## How do I get $\langle S^2\rangle$ of a UHF determinant from its natural occupations?

I have a model of C$_2$ at its equilibrium bond length: an unrestricted Hartree-Fock (UHF) determinant with $N_\alpha=N_\beta=6$. Its spin-summed natural occupations are assumed round values, not computed for the molecule: 2 (three orbitals), 1.8 (two), 1.4 (one), 0.6 (one), 0.2 (two), and zero for the rest.

Why do the fractional occupations come in pairs that add up to 2, and what is $\langle S^2\rangle$?

---

## Answer

**The first attempt below is wrong**, and locating its faulty line leads to the correct formula.

Set $\hbar=1$, let $d=N_\alpha-N_\beta\ge0$, so that $S_z=d/2$, and define the spin contamination

$$\Delta=\langle S^2\rangle-S_z(S_z+1).$$

The index $i$ labels the $N_\beta$ pairs formed by one $\alpha$ and one $\beta$ orbital, with spatial overlap $0\le T_i\le1$. The index $k$ labels natural orbitals, with occupations $n_k$.

### The wrong attempt

Start from two facts, both proved further down. First, each pair gives the occupations $1\pm T_i$, and the $d$ unpaired orbitals have occupation 1. Second,

$$\Delta=\sum_{i=1}^{N_\beta}\left(1-T_i^2\right).\tag{1}$$

Either occupation $n=1\pm T_i$ of a pair satisfies

$$n(2-n)=(1+T_i)(1-T_i)=1-T_i^2.\tag{2}$$

So replace each term of (1) by $n(2-n)$ and sum over the list of occupations. Empty and doubly occupied orbitals add nothing, while the unpaired orbitals add 1 each, which has to be subtracted:

$$\Delta_{\text{wrong}}=\sum_k n_k(2-n_k)-d.\qquad\textbf{(wrong)}\tag{3}$$

Your model has $d=0$, so this gives

$$\langle S^2\rangle_{\text{wrong}}=4\times 0.36+2\times 0.84=3.12.$$

### The symptom

Your three occupations of 2 belong to three pairs with $T_i=1$, whose terms in (1) vanish. The other three terms are at most 1 each, so $\langle S^2\rangle\le3$. The value 3.12 breaks a bound set by the attempt's own starting point.

A two-electron test shows the same fault. Put an $\alpha$ electron in orbital $a$ and a $\beta$ electron in an orthogonal orbital $b$. The occupations are 1 and 1, so (3) gives 2, the value of a pure triplet. But, with a bar marking $\beta$ spin,

$$|a\bar b|=\frac1{\sqrt2}\left[\frac{|a\bar b|-|\bar a b|}{\sqrt2}+\frac{|a\bar b|+|\bar a b|}{\sqrt2}\right].$$

The first fraction in the bracket is a singlet and the second a triplet. Their weights are equal, so $\langle S^2\rangle=\tfrac12\cdot0+\tfrac12\cdot2=1$.

A test on a restricted determinant would miss the fault: with all $T_i=1$, both (1) and (3) give zero.

### The faulty line

It is (3). The sum in (1) runs over **pairs**, and the sum in (3) runs over **orbitals**. By (2), each of the two natural orbitals of a pair already carries the whole term $1-T_i^2$. Summing over both counts the pair twice.

### The mended derivation

Assume a single determinant $\Psi$ of pure $\alpha$ and pure $\beta$ spin orbitals, with orthonormal spatial orbitals within each spin set. Self-consistency is not needed.

**Pairing.** The singular value decomposition of the overlap matrix between the two sets supplies a unitary rotation of each set. These rotations multiply $\Psi$ by a phase and give orbitals $a_i$ (spin $\alpha$) and $b_j$ (spin $\beta$) with

$$\langle a_i|b_j\rangle=T_j\,\delta_{ij}.$$

The $d$ orbitals $a_i$ with $i>N_\beta$ are orthogonal to every $b_j$.

**Natural orbitals.** These are the eigenvectors of the total density matrix

$$P=\sum_{i=1}^{N_\alpha}|a_i\rangle\langle a_i|+\sum_{i=1}^{N_\beta}|b_i\rangle\langle b_i|.$$

Within a pair, $Pa_i=a_i+T_ib_i$ and $Pb_i=b_i+T_ia_i$. Adding and subtracting these equations, and using $\|a_i\pm b_i\|^2=2(1\pm T_i)$, gives

$$\phi_i^\pm=\frac{a_i\pm b_i}{\sqrt{2(1\pm T_i)}},\qquad n_i^\pm=1\pm T_i,\qquad n_i^++n_i^-=2.$$

If $T_i=1$, then $a_i=b_i$ and $\phi_i^-$ is absent, leaving one orbital with occupation 2. The $d$ unpaired orbitals obey $Pa_i=a_i$ and have occupation 1. Any function orthogonal to all the $a_i$ and $b_i$ has occupation 0.

**Spin.** From $S^2=S_-S_++S_z(S_z+1)$ we have $\Delta=\|S_+\Psi\|^2$. The operator $S_+$ produces one determinant for each $b_i$, with its spin flipped to $\alpha$. The component $T_ia_i$ of $b_i$ is already occupied and drops out, leaving $b_i-T_ia_i$, which is orthogonal to all occupied $\alpha$ orbitals and has squared norm $1-T_i^2$. These determinants lack different $\beta$ orbitals and are therefore orthogonal. Their squared norms add, which proves (1).

**Counting.** Each pair contributes $2(1-T_i^2)$ to the sum over natural orbitals, and each unpaired orbital contributes 1:

$$\sum_k n_k(2-n_k)=2\sum_{i=1}^{N_\beta}\left(1-T_i^2\right)+d=2\Delta+d.$$

Hence

$$\boxed{\langle S^2\rangle-S_z(S_z+1)=\frac12\sum_k n_k(2-n_k)-\frac{N_\alpha-N_\beta}{2}}$$

The two-electron test now gives 1, as required.

### The size of the error

Comparison with (3) shows that $\Delta_{\text{wrong}}=2\Delta$. For your assumed occupations the contributions are:

| Pairs | $T_i$ | Occupations per pair | Correct contribution | Contribution in (3) |
|---|---|---|---|---|
| three | 1 | 2 | 0 | 0 |
| two | 0.8 | 1.8, 0.2 | 0.72 | 1.44 |
| one | 0.4 | 1.4, 0.6 | 0.84 | 1.68 |
| total | | | 1.56 | 3.12 |

The C$_2$ model has $\langle S^2\rangle=1.56$, within the bound of 3. Counting each pair twice overstates it by 1.56, an error as large as the spin contamination itself.

The occupation $n^+$ of the two equal pairs runs from 1 to 2 in the plot, with their partners at $2-n^+$, the third pair fixed at 1.4 and 0.6, and three orbitals doubly occupied. The correct $\langle S^2\rangle$ stays below the bound of 3 throughout, reaching 2.84 at $n^+=1$, where the $\alpha$ and $\beta$ orbitals of those two pairs are orthogonal. Formula (3) is twice too large everywhere but breaks the bound only for $n^+$ below 1.82, so your model, at 1.8, only just exposes the fault.

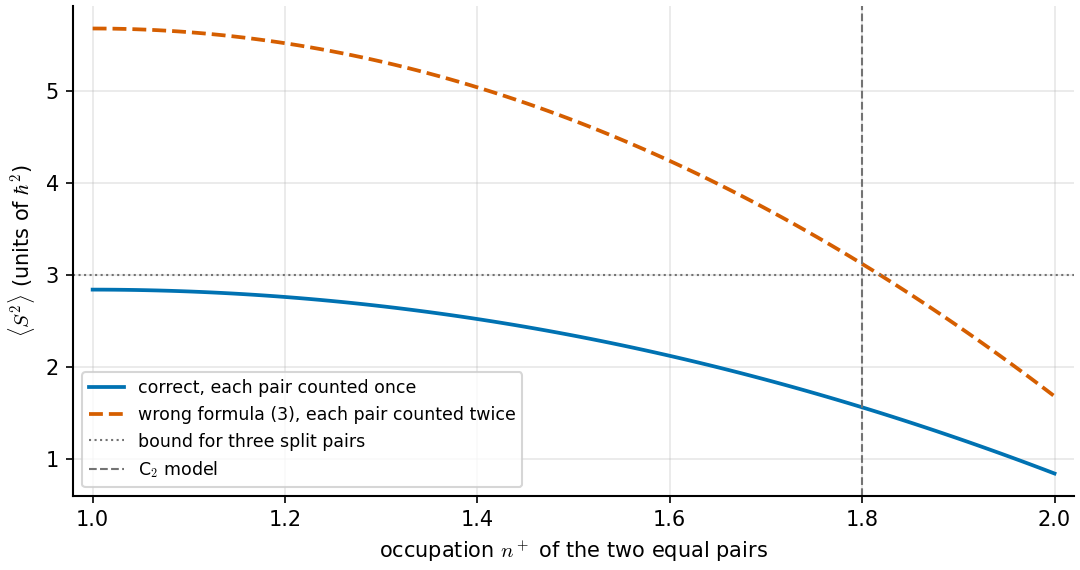

